## Question

A model layer of aluminium gallium arsenide has an aluminium fraction of 0.3 on the cation sites and is held at 400 K. Klemens' law for an unbounded alloy is

$$\frac{k_\infty}{k_0}=\frac{\arctan u}{u},\qquad u^2=\frac{\pi^2\theta V_0\Gamma k_0}{h v^2},$$

where $k_0$ is the conductivity of the unbounded, defect-free crystal. The law assumes that phonons scatter by umklapp processes and point defects alone.

(a) Show where this assumption enters.
(b) Add boundary scattering at the rate $v/L$ and derive the first correction.
(c) Evaluate it for the layer.

**Premises.** Three acoustic branches share one speed $v$ up to a Debye cutoff $\omega_D=k_B\theta/\hbar$. There are three modes per formula unit of volume $V_0$, so $\omega_D^3=6\pi^2v^3/V_0$. Each mode has the classical heat capacity $k_B$. Resistive rates add, and each mode relaxes at the total rate $1/\tau$.

## Solution

### (a) Where the assumption enters

The isotropic average of $v^2\tau$ over the modes gives

$$k=\frac{k_B}{2\pi^2v}\int_0^{\omega_D}\omega^2\,\tau(\omega)\,d\omega .$$

The umklapp rate is modelled as $B\omega^2$, with $B$ independent of $\omega$, and the point-defect rate as $A\omega^4$. The assumption that these two processes act alone then gives

$$\frac1\tau=B\omega^2+A\omega^4,\qquad A=\frac{V_0\Gamma}{4\pi v^3}.$$

For $A=0$ the integrand is constant, and $k_0=k_B\omega_D/(2\pi^2vB)$. With $y=\omega/\omega_D$ and $u^2=A\omega_D^2/B$,

$$\frac{k_\infty}{k_0}=\int_0^1\frac{dy}{1+u^2y^2}=\frac{\arctan u}{u}.$$

Eliminating $B$ through $k_0$ gives the stated $u^2$. The total rate falls as $B\omega^2$ when $\omega\to0$, so $\omega^2\tau$ tends to $1/B$ there. A rate that does not vanish at $\omega=0$ changes this end of the integral.

### (b) First correction

Adding $v/L$ to $1/\tau$ gives

$$\frac{k_L}{k_0}=\int_0^1\frac{y^2\,dy}{\varepsilon+y^2+u^2y^4},\qquad
\varepsilon=\frac{v/L}{B\omega_D^2}=\frac{V_0k_0}{3k_BvL}.$$

The last form follows from $k_0$ and the mode count.

An expansion of the integrand in powers of $\varepsilon$ fails: its linear term contains $1/y^2$ near $y=0$, which is not integrable. Subtract the two integrals first:

$$\frac{k_\infty-k_L}{k_0}=\varepsilon\int_0^1\frac{dy}{(1+u^2y^2)(\varepsilon+y^2+u^2y^4)} .$$

Now set $y=\sqrt\varepsilon\,t$:

$$\frac{k_\infty-k_L}{k_0}=\sqrt\varepsilon\int_0^{1/\sqrt\varepsilon}\frac{dt}{(1+\varepsilon u^2t^2)(1+t^2+\varepsilon u^2t^4)} .$$

The integrand is bounded by $1/(1+t^2)$ and tends to it as $\varepsilon\to0$ at fixed $u$. By dominated convergence the integral tends to $\pi/2$, hence

$$\boxed{\frac{k_L}{k_0}=\frac{\arctan u}{u}-\frac{\pi}{2}\sqrt{\varepsilon}+o(\sqrt\varepsilon)}$$

The leading loss $k_0(\pi/2)\sqrt\varepsilon$ does not contain $\Gamma$. Relative to $k_\infty$ it is

$$\delta_1=\frac{\pi}{2}\sqrt\varepsilon\,\frac{u}{\arctan u},$$

so alloying at fixed $k_0$, $V_0$, $v$ and $L$ raises the relative loss by the factor $u/\arctan u$.

**Check at finite $\varepsilon$.** For $4\varepsilon u^2<1$, let $s=\sqrt{1-4\varepsilon u^2}$, $p=(1-s)/(2u^2)$ and $q=(1+s)/(2u^2)$. The denominator is $u^2(y^2+p)(y^2+q)$, and partial fractions give

$$\frac{k_L}{k_0}=\frac1s\left[\sqrt q\,\arctan\frac1{\sqrt q}-\sqrt p\,\arctan\frac1{\sqrt p}\right].$$

### (c) Size in the layer

The assumed parameters are $V_0=$ 0.045 nm³, $v=$ 3500 m/s, $k_0=$ 30 W/(m K) at the stated temperature, and $L=$ 10 µm. The mode count then gives $\theta=$ 293 K.

Disorder is taken as random cation mass alone. With atomic masses 26.98 amu (Al), 69.72 amu (Ga) and 74.92 amu (As), the mean formula mass is $\bar M=$ 131.82 amu. The relative mass variance per formula unit is

$$\Gamma=x(1-x)\left(\frac{M_{\rm Ga}-M_{\rm Al}}{\bar M}\right)^2,$$

which equals 0.0221. Here $x$ is the aluminium fraction.

| Quantity | Value |
|---|---|
| $u$ | 3.26 |
| $\varepsilon$ | 9.31 × 10⁻⁴ |
| $k_\infty$ | 11.7 W/(m K) |
| leading loss $k_0(\pi/2)\sqrt\varepsilon$ | 1.44 W/(m K) |
| $\delta_1$ | 12.3 % |
| $k_L$ with first correction | 10.3 W/(m K) |
| $k_L$ from the closed form | 10.5 W/(m K) |

The closed form gives a relative loss of 10.7 %, so the first correction overstates the loss in this model. Without alloy disorder, the leading relative loss at the same $k_0$ and $L$ would be 4.79 %. The alloy factor $u/\arctan u$ is 2.56.

The first correction lies below the closed form at every $L$ shown, and the gap closes as both rise towards $k_\infty$. The curves give $k_L$ against $L$ at fixed $x=$ 0.3, $V_0=$ 0.045 nm³, $v=$ 3500 m/s and $k_0=$ 30 W/(m K). The vertical line marks the model layer, $L=$ 10 µm.

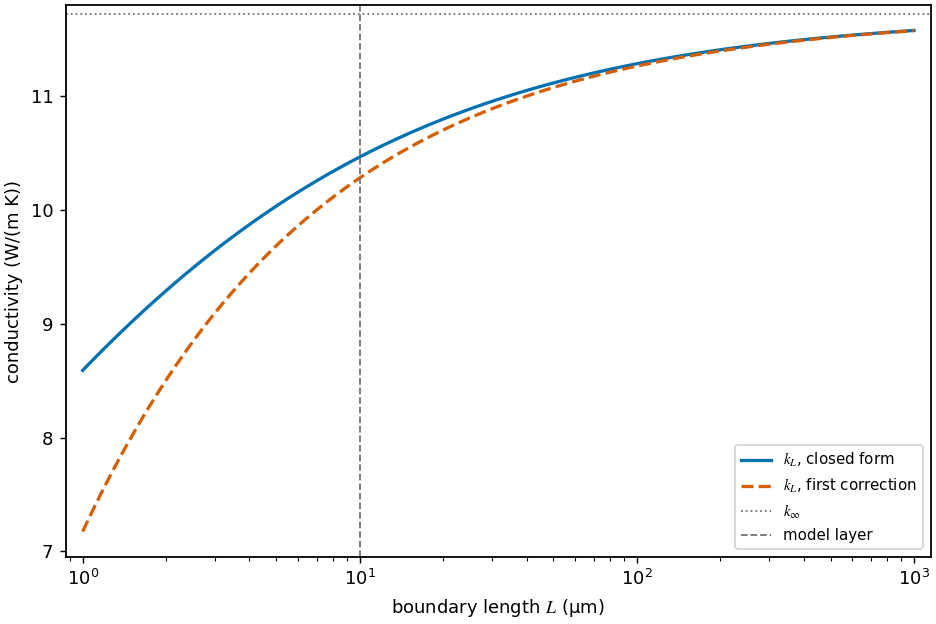

**Answer:** dropping the assumption lowers the model layer's conductivity by 12.3 % to first order. These values belong to the model with the parameters assumed above.